# Field flattening by a high-permittivity surface layer

## Model and conventions

A semiconductor film of permittivity $\varepsilon_s$ occupies $-t_s<y<0$, and an insulating layer of permittivity $\varepsilon_k$ occupies $0<y<t_k$. Together they form the *stack*. Two electrodes fill the planes $x=0$ and $x=L$ and are held at the potentials $0$ and $V>0$. Nothing depends on $z$. Units are SI, permittivities are absolute, and $q$ is the elementary charge. The premises are:

1. The fields are static, and each medium is a linear, isotropic dielectric.
2. The voltage $V$ keeps the film depleted over its whole length. Its ionised donors, $n_s$ per unit area, give the sheet charge $\sigma=qn_s$ and the uniform charge density $\rho=\sigma/t_s$.
3. There is no free charge in the insulating layer, at the interfaces or in the media above and below the stack.

With $\mathbf E=-\nabla\phi$ and $\mathbf D=\varepsilon(y)\mathbf E$, Gauss's law reads

$$\varepsilon(y)\,\frac{\partial E_x}{\partial x}+\frac{\partial D_y}{\partial y}=\rho(y). \tag{1}$$

By premise 3, $D_y$ is continuous at each interface, as is $\phi$.

## Flux balance of the stack

Define the sheet permittivity $S$ and the permittivity-weighted mean potential by

$$S=\int_{-t_s}^{t_k}\varepsilon\,dy=\varepsilon_st_s+\varepsilon_kt_k,\qquad \bar\phi(x)=\frac1S\int_{-t_s}^{t_k}\varepsilon\,\phi\,dy, \tag{2}$$

and let $\bar E_x=-d\bar\phi/dx$. The product $S\bar E_x$ is the lateral displacement flux through the stack per unit width. Integrating Eq. (1) over the height of the stack gives

$$S\,\frac{d\bar E_x}{dx}=\sigma-\Delta(x),\qquad \Delta=D_y(x,t_k)-D_y(x,-t_s), \tag{3}$$

where $\Delta$ is the net flux per unit area leaving through the two outer faces. If there is no net vertical flux, $\Delta=0$, then

$$\boxed{\;\frac{d\bar E_x}{dx}=\frac{qn_s}{\varepsilon_st_s+\varepsilon_kt_k}\;} \tag{4}$$

For a film of acceptors the sign is reversed and the magnitude is the same.

Each electrode is an equipotential, so $\bar\phi(0)=0$ and $\bar\phi(L)=V$. The integral of $\bar E_x$ over the length is therefore $-V$, which fixes the constant of integration:

$$\bar E_x(x)=-\frac VL+\frac{\sigma}{S}\left(x-\frac L2\right). \tag{5}$$

The magnitude of the mean field is greatest at $x=0$, where it equals $V/L+\sigma L/(2S)$. At fixed charge, and with $\Delta=0$ in both cases, adding the layer divides the slope and the excess over $V/L$ by $1+\varepsilon_kt_k/(\varepsilon_st_s)$.

## From the mean field to the local field

To find where Eq. (4) holds for the field in the film itself, take a *closed* stack, with $D_y=0$ on both outer faces. Write

$$\phi(x,y)=\bar\phi(x)+g(y)+w(x,y),$$

and choose $g$ so that $\bar\phi+g$ satisfies Eq. (1). By Eq. (4), the vertical displacement $D_g=-\varepsilon\,dg/dy$ must obey $dD_g/dy=\rho-\varepsilon\sigma/S$. Integration upward from $D_g(-t_s)=0$ gives

$$D_g=\begin{cases}\eta\sigma\,(1+y/t_s), & -t_s<y<0,\\ \eta\sigma\,(1-y/t_k), & 0<y<t_k,\end{cases}\qquad \eta=\frac{\varepsilon_kt_k}{S}. \tag{6}$$

This vanishes at $y=t_k$, as required. The additive constant in $g$ is fixed by $\int\varepsilon g\,dy=0$.

The remainder $w$ satisfies Eq. (1) without charge, has no flux through the outer faces, and equals $-g$ on both electrodes. Its separable solutions are $Y(y)e^{\pm\kappa x}$, with

$$\frac{d}{dy}\left(\varepsilon\frac{dY}{dy}\right)=-\kappa^2\varepsilon Y.$$

The conditions at the faces give $Y=A\cos\kappa(y+t_s)$ in the film and $Y=B\cos\kappa(y-t_k)$ in the layer. Continuity of $Y$ and of $\varepsilon\,dY/dy$ at $y=0$ requires

$$A\cos\kappa t_s=B\cos\kappa t_k,\qquad -\varepsilon_sA\sin\kappa t_s=\varepsilon_kB\sin\kappa t_k.$$

A nonzero solution exists when the determinant vanishes:

$$\varepsilon_s\sin\kappa t_s\cos\kappa t_k+\varepsilon_k\cos\kappa t_s\sin\kappa t_k=0. \tag{7}$$

By the Sturm–Liouville theorem the modes $Y_j$ are complete and orthogonal with weight $\varepsilon$. The constant mode, $\kappa=0$, is absent from the expansion $-g=\sum_jc_jY_j$ because $\int\varepsilon g\,dy=0$. Hence

$$w=\sum_{j\ge1}c_jY_j(y)\,\frac{\cosh\kappa_j(x-L/2)}{\cosh(\kappa_jL/2)}, \tag{8}$$

where $\kappa_1<\kappa_2<\dots$ are the positive roots of Eq. (7).

Let $t_m$ be the larger of $t_s$ and $t_k$. For $0<\kappa<\pi/(2t_m)$ both terms of Eq. (7) are positive, so no root lies there. The longest decay length in Eq. (8) thus satisfies

$$\lambda=\frac1{\kappa_1}\le\frac{2t_m}{\pi}, \tag{9}$$

whatever the ratio of the permittivities.

The *gradual limit* is $L\gg t_m$. In this limit there is an interior region, many lengths $\lambda$ from both electrodes, in which $w$ is exponentially small. Since $g$ does not depend on $x$, the local field there is $E_x=\bar E_x$ at every height, and Eq. (4) gives its slope. Within a few $\lambda$ of an electrode, the field of $w$ must be added to Eq. (5).

Equation (6) shows how the flattening comes about. In the interior, a fraction $\eta$ of the flux from the donors crosses into the layer and is carried laterally there. This crossing requires a vertical field $E_y=\eta\sigma/\varepsilon_s$ at the top of the film. As $\varepsilon_kt_k$ grows, the lateral slope tends to zero while this vertical field rises towards $\sigma/\varepsilon_s$.

## Flux through a substrate

Now take an *open* stack, with vacuum above it and a semi-insulating substrate below. The substrate is modelled as a charge-free, nonconducting half-space of permittivity $\varepsilon_s$. The flux $\Delta$ must then be calculated. Expand

$$\phi=\frac{Vx}{L}+\sum_{n\ \mathrm{odd}}\phi_n(y)\sin kx,\qquad k=\frac{n\pi}{L}.$$

The first term meets the electrode conditions and contributes neither a slope of $E_x$ nor a vertical flux. The uniform sheet charge has the sine coefficients $\sigma_n=4\sigma/(n\pi)$ for odd $n$ and zero for even $n$.

Outside the stack, Laplace's equation makes each bounded $\phi_n$ decay as $e^{-k|y|}$. The outward flux of mode $n$ is therefore

$$\Delta_n=k\left[\varepsilon_0\phi_n(t_k)+\varepsilon_s\phi_n(-t_s)\right].$$

The *thin-stack approximation* replaces both face potentials by the weighted mean $\bar\phi_n$. With $\varepsilon_e=\varepsilon_s+\varepsilon_0$, Eq. (3) becomes

$$\left(Sk^2+\varepsilon_ek\right)\bar\phi_n=\sigma_n.$$

The slope of the mean field is $\sum k^2\bar\phi_n\sin kx$, that is,

$$\frac{d\bar E_x}{dx}=\frac{4\sigma}{\pi S}\sum_{n\ \mathrm{odd}}\frac{\sin(n\pi x/L)}{n+\gamma},\qquad \gamma=\frac{\varepsilon_eL}{\pi S}. \tag{10}$$

At $x=L/2$ the sine equals $(-1)^m$ for $n=2m+1$. Writing $1/(n+\gamma)=\int_0^1u^{2m+\gamma}\,du$ and summing the geometric series in $-u^2$ gives

$$\left.\frac{d\bar E_x}{dx}\right|_{L/2}=\frac{\sigma}{S}\,F(\gamma),\qquad F(\gamma)=\frac4\pi\int_0^1\frac{u^\gamma\,du}{1+u^2}. \tag{11}$$

At $\gamma=0$ the integral is $\pi/4$, so $F(0)=1$ and Eq. (4) is recovered. For $\gamma>0$, the inequalities $0\le1-u^\gamma\le-\gamma\ln u$ and $1+u^2\ge1$, together with $\int_0^1(-\ln u)\,du=1$, give

$$0\le1-F(\gamma)\le\frac{4\gamma}{\pi}. \tag{12}$$

For large $\gamma$ the integrand is concentrated near $u=1$, so $F\simeq2/(\pi\gamma)$. The slope then tends to $2\sigma/(\varepsilon_eL)$, which is set by the surrounding media and is independent of $S$.

Equation (4) therefore gives the slope of the mean field at $x=L/2$ on this substrate when the stack is thin and $\gamma$ is small:

$$t_m\ll L\ll\frac{\pi S}{\varepsilon_e}. \tag{13}$$

For a bare film the upper limit is less than $\pi t_s$, and the two conditions conflict. For a layer with $t_k\ge t_s$, the ratio of the upper to the lower limit exceeds $\pi\varepsilon_k/\varepsilon_e$, so a high permittivity opens a range of lengths in which both hold.

## The open stack resolved in height

The thin-stack approximation can be tested by solving for each $\phi_n(y)$. At the top face, matching to the decaying solution in vacuum requires $-\varepsilon_k\phi_n'=\varepsilon_0k\phi_n$, where the prime denotes $d/dy$. In the layer, therefore,

$$\phi_n\propto\varepsilon_k\cosh k(t_k-y)+\varepsilon_0\sinh k(t_k-y).$$

The vertical displacement of this mode at $y=0$ is $\varepsilon_tk\,\phi_n(0)$, with

$$\varepsilon_t(k)=\varepsilon_k\,\frac{\varepsilon_0+\varepsilon_k\tanh kt_k}{\varepsilon_k+\varepsilon_0\tanh kt_k}.$$

Below $y=0$, the quantity $\varepsilon_s(\phi_n''-k^2\phi_n)$ equals $-\sigma_n/t_s$ in the film and zero in the substrate. Multiplying by $e^{ky}$ and integrating by parts from $-\infty$ to $0$ gives

$$\varepsilon_s\left[\phi_n'(0^-)-k\phi_n(0)\right]=-\frac{\sigma_n}{kt_s}\left(1-e^{-kt_s}\right).$$

Continuity of $D_y$ sets $-\varepsilon_s\phi_n'(0^-)=\varepsilon_tk\,\phi_n(0)$, which determines $\phi_n(0)$. Summing $k^2\phi_n(0)\sin kx$ yields the local slope at the top of the film:

$$\left.\frac{\partial E_x}{\partial x}\right|_{y=0}=\frac{\sigma}{t_s}\sum_{n\ \mathrm{odd}}\frac{4}{n\pi}\,\frac{1-e^{-kt_s}}{\varepsilon_s+\varepsilon_t(k)}\,\sin kx. \tag{14}$$

The bare film is the case $t_k=0$, for which $\varepsilon_t=\varepsilon_0$.

## Illustration: 4H-SiC under SrTiO₃

Consider a 4H-SiC film with $t_s$ = 0.2 µm, $n_s$ = 2.0 × 10¹² cm⁻² and $L$ = 10 µm on semi-insulating SiC, covered by $t_k$ = 1 µm of SrTiO₃. For film and substrate we take an assumed relative permittivity of 10. For the layer we take the compiled room-temperature static dielectric constant of bulk SrTiO₃, 310 (Hong 2013), and assume that it applies to the layer at all the fields present. The results are those of this model.

The sheet permittivity is $S/\varepsilon_0$ = 312 µm, of which the layer supplies the fraction $\eta$ = 0.994. For the closed stack, Eq. (7) gives $\lambda$ = 0.321 µm, so the decay factor $e^{-L/2\lambda}$ at the midpoint is 1.7 × 10⁻⁷. The vertical field at the top of the film in the interior is 36.0 V/µm.

For the open stack, $\gamma$ = 0.112 and $F$ = 0.883 with the layer, whereas $\gamma$ = 17.5 and $F$ = 0.0362 without it. The slopes at $x=L/2$ are:

| Calculation | Bare film (V/µm²) | With SrTiO₃ (V/µm²) | Ratio |
|---|---|---|---|
| Closed stack, Eq. (4) | 181 | 1.16 | 156 |
| Open thin stack, Eq. (11) | 6.56 | 1.02 | 6.40 |
| Open stack resolved in height, Eq. (14) | 6.58 | 1.01 | 6.53 |

For the covered film, the thin-stack slope exceeds that of Eq. (14) by 1.7 %. The slope of Eq. (14) lies 13 % below that of Eq. (4), because some flux leaves through the outer faces. For the bare film most of the flux at the midpoint leaves in this way, and Eq. (4) overestimates the slope by a factor of 27.5. On the semi-insulating substrate, the layer therefore reduces the midpoint slope at the top of the film by a factor of 6.53, from 6.58 to 1.01 V/µm².

The three calculations approach one another only over an intermediate range of layer thickness, as the plot of the midpoint slope against $t_k$ shows for $t_s$ = 0.2 µm, $L$ = 10 µm and the same charge and permittivities. Below $t_k$ = 0.11 µm, where $\gamma$ exceeds 1, the slope in the open stack stays near its bare-film value and Eq. (4) greatly overestimates it. As $t_k$ approaches $L$ the stack is no longer thin, and the local slope of Eq. (14) levels off while the mean slopes of Eqs. (4) and (11) continue to fall.

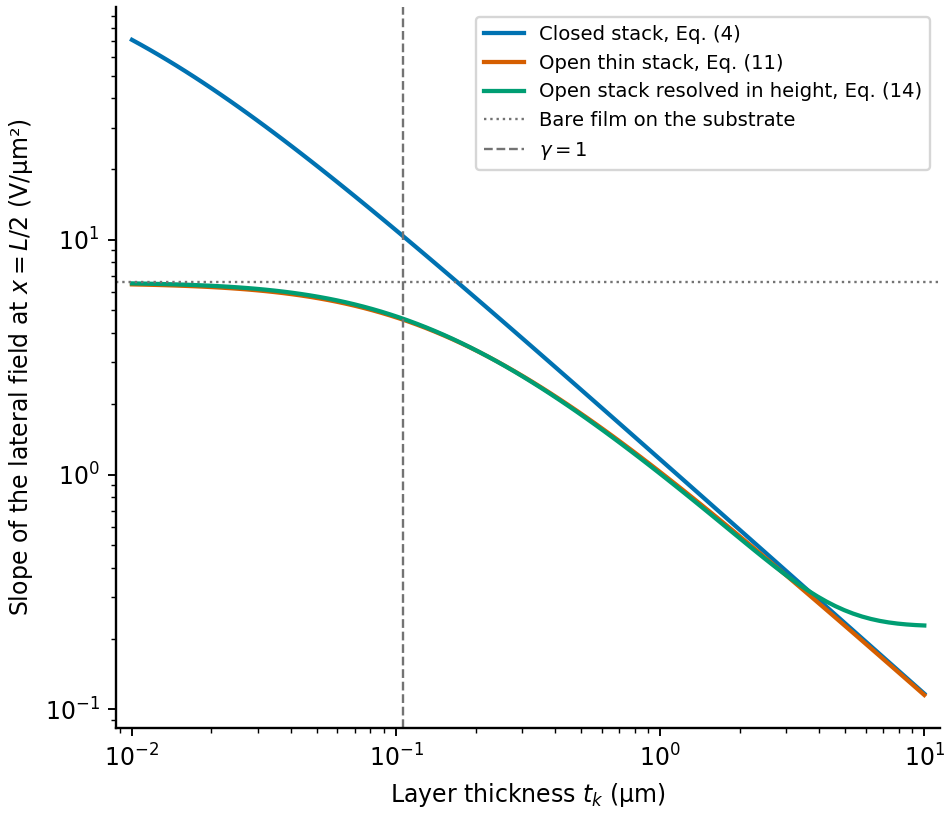

